# Does self-heating change the voltage acceleration I read from breakdown tests of a tunnel junction?

**Question.** I am modelling constant-voltage breakdown of a magnetic tunnel junction with a diameter of 40 nm and a resistance of 10 kΩ at 1 V. My lifetime law contains a factor $e^{-\gamma V}$ and an Arrhenius factor. I hold the ambient temperature fixed, plot $\ln t_{63}$ against $V$, and want to read $\gamma$ from the slope. But the junction heats itself, and more so at higher voltage. What does the slope give me, and how do I get $\gamma$ back?

---

**Answer.** The slope gives $\gamma$ plus a positive thermal term:

$$
S(V)\equiv-\left.\frac{d\ln t_{63}}{dV}\right|_{T_0}=\gamma+\frac{2E_aR_{th}V}{k\,T^2R},\qquad T=T_0+\frac{R_{th}V^2}{R}.
$$

Here $T$ is the junction temperature and $T_0$ the ambient temperature, both in kelvin. The derivation also shows how to remove the thermal term and which way it bends an extrapolation.

## Premises

Let $V>0$ be the magnitude of the voltage across the junction, and let $t_{63}$ be the stress time by which a fraction $1-1/e$ of identical junctions has broken down.

1. **Lifetime law.** At constant voltage and constant junction temperature,
$$t_{63}=\tau\exp\left(-\gamma V+\frac{E_a}{kT}\right),$$
where $k$ is the Boltzmann constant. The time $\tau$, the isothermal acceleration $\gamma>0$ and the activation energy $E_a>0$ depend on neither $V$ nor $T$.
2. **Heating.** The junction is at its steady temperature throughout the stress. Its rise above ambient is $R_{th}P$, where $P$ is the dissipated power and $R_{th}>0$ is a constant thermal resistance.
3. **Electrical resistance.** $R>0$ is the same at all voltages and temperatures considered.
4. **Measurement.** $T_0$ is held fixed while $V$ is varied.

## Step 1: temperature as a function of voltage

By Ohm's law the current is $V/R$, so the dissipated power is $P=V\cdot V/R=V^2/R$. Premise 2 then gives

$$T(V)=T_0+\frac{R_{th}V^2}{R}.$$

Since $R$ does not depend on $T$, this is an explicit formula for $T$. With $T_0$, $R_{th}$ and $R$ constant,

$$\frac{dT}{dV}=\frac{2R_{th}V}{R}.$$

## Step 2: the slope at fixed ambient temperature

Divide the lifetime law by $\tau$ and take the logarithm:

$$\ln\frac{t_{63}}{\tau}=-\gamma V+\frac{E_a}{kT(V)}.$$

The voltage enters twice, once explicitly and once through $T(V)$. The chain rule gives

$$\frac{d\ln t_{63}}{dV}=-\gamma-\frac{E_a}{kT^2}\frac{dT}{dV}.$$

Both terms are negative: a higher voltage shortens the lifetime directly, and it also heats the junction, which shortens the lifetime again. Inserting $dT/dV$ and reversing the sign yields

$$\boxed{S(V)=\gamma+h(V),\qquad h(V)=\frac{2E_aR_{th}V}{kT^2R}}$$

With the temperature rise $\Delta T=T-T_0=R_{th}V^2/R$, the thermal term can also be written as

$$h(V)=\frac{2E_a\,\Delta T}{kT^2V}.$$

If you instead lower $T_0$ at each higher voltage so that $T$ stays constant, the Arrhenius factor stays constant too, and the slope is $\gamma$. The two slopes differ because they hold different temperatures fixed.

## Step 3: getting $\gamma$ back

Subtracting $h$ requires $E_a$, and self-heating also distorts an Arrhenius plot made against the ambient temperature. Suppose you hold $V$ fixed, vary $T_0$, and define the apparent activation energy

$$E_{app}=\left.\frac{\partial\ln t_{63}}{\partial(1/kT_0)}\right|_V.$$

At fixed $V$ the temperature rise is constant, so $\partial T/\partial T_0=1$. Therefore

$$\frac{\partial\ln t_{63}}{\partial T_0}=-\frac{E_a}{kT^2},\qquad \frac{d(1/kT_0)}{dT_0}=-\frac{1}{kT_0^2}.$$

The ratio of these derivatives is

$$E_{app}=E_a\left(\frac{T_0}{T}\right)^2.$$

Since $T>T_0$, the apparent energy is smaller than $E_a$. It also follows that $E_a/T^2=E_{app}/T_0^2$, and substituting this into the boxed result gives

$$\gamma=S(V)-\frac{2E_{app}R_{th}V}{kT_0^2R}.$$

So you can pair $E_{app}$ with $T_0$, or $E_a$ with $T$. Both pairings give the same correction, provided $S$ and $E_{app}$ are taken at the same $V$ and $T_0$. You still need $R_{th}$ and $R$: the two lifetime slopes alone do not fix $\gamma$.

## Step 4: what happens when you extrapolate

Does the thermal term grow with voltage? Differentiate it, using $dT/dV=2R_{th}V/R$:

$$\frac{dh}{dV}=\frac{2E_aR_{th}}{kR}\left(\frac{1}{T^2}-\frac{2V}{T^3}\frac{2R_{th}V}{R}\right)
=\frac{2E_aR_{th}}{kRT^3}\left(T_0-\frac{3R_{th}V^2}{R}\right).$$

The last bracket is positive below

$$V_m=\sqrt{\frac{T_0R}{3R_{th}}}$$

and negative above it. Thus $h$ rises up to $V_m$, where $T=4T_0/3$, and then falls.

Now take a stress voltage $V_s\le V_m$ and a lower use voltage $V_u$, with junction temperatures $T_s$ and $T_u$. Subtracting the logarithms of the two lifetimes gives

$$\ln\frac{t_{63}(V_u)}{t_{63}(V_s)}=\gamma(V_s-V_u)+\frac{E_a}{k}\left(\frac1{T_u}-\frac1{T_s}\right).$$

This is also the integral of $S$ from $V_u$ to $V_s$. A straight line with the local slope at $V_s$ replaces that integral by $S(V_s)(V_s-V_u)$. Because $S$ increases over the interval, the replacement is too large, and the line predicts too long a lifetime at $V_u$. The ratio of predicted to model lifetime is

$$Q=\exp\left[h(V_s)(V_s-V_u)-\frac{E_a}{k}\left(\frac1{T_u}-\frac1{T_s}\right)\right]>1.$$

The isothermal part $\gamma(V_s-V_u)$ has cancelled, so this error comes from self-heating.

## Numerical illustration: your junction

Take $V_s$ = 1 V and $R$ = 10 kΩ, with the resistance kept at this value down to $V_u$. The remaining parameters are assumed, so the results belong to this model junction of diameter 40 nm.

| Assumed parameter | Value |
|---|---|
| Ambient temperature $T_0$ | 300 K |
| Thermal resistance $R_{th}$ | 5 × 10⁵ K/W |
| Activation energy $E_a$ | 0.5 eV |
| Isothermal acceleration $\gamma$ | 30 V⁻¹ |
| Use voltage $V_u$ | 0.5 V |

The power at $V_s$ is 0.100 mW. It raises the junction temperature by 50 K, to $T_s$ = 350 K. The thermal term and the slope are then

- $h(V_s)=2E_a\Delta T/(kT_s^2V_s)$ = 4.74 V⁻¹,
- $S(V_s)=\gamma+h(V_s)$ = 34.7 V⁻¹.

Reading the whole slope as $\gamma$ would overstate $\gamma$ by 15.8 percent.

Voltage $V$ is varied in the figure, which shows the slope $S(V)$ for $T_0$ = 300 K, $R_{th}$ = 5 × 10⁵ K/W, $E_a$ = 0.5 eV, $\gamma$ = 30 V⁻¹ and $R$ = 10 kΩ, all held fixed over the whole range. The gap between the curve and the level $\gamma$ is the thermal term $h(V)$: it grows from zero to its largest value at $V_m$ = 1.41 V and then shrinks slowly.

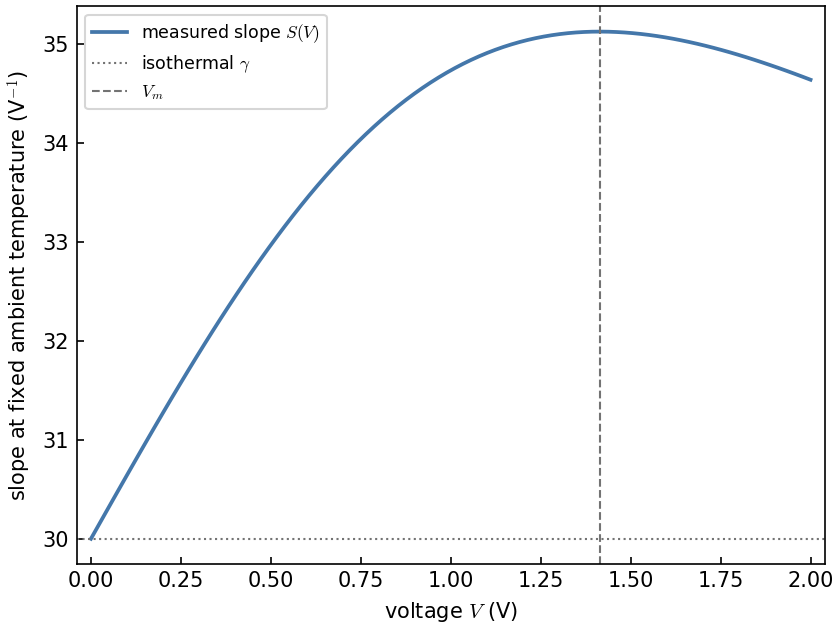

An Arrhenius plot against ambient temperature, with its slope taken at $T_0$ and $V_s$, would give $E_{app}$ = 0.367 eV. Used with $T_0$ in the formula of Step 3, this value returns the same thermal term and hence the assumed $\gamma$.

For the extrapolation, $V_m$ = 1.41 V lies above $V_s$, so the condition of Step 4 is met. At $V_u$ the junction temperature is 312.5 K, and $Q$ = 1.46. The straight line drawn with the local slope at 1 V therefore overstates the model's lifetime at 0.5 V by this factor.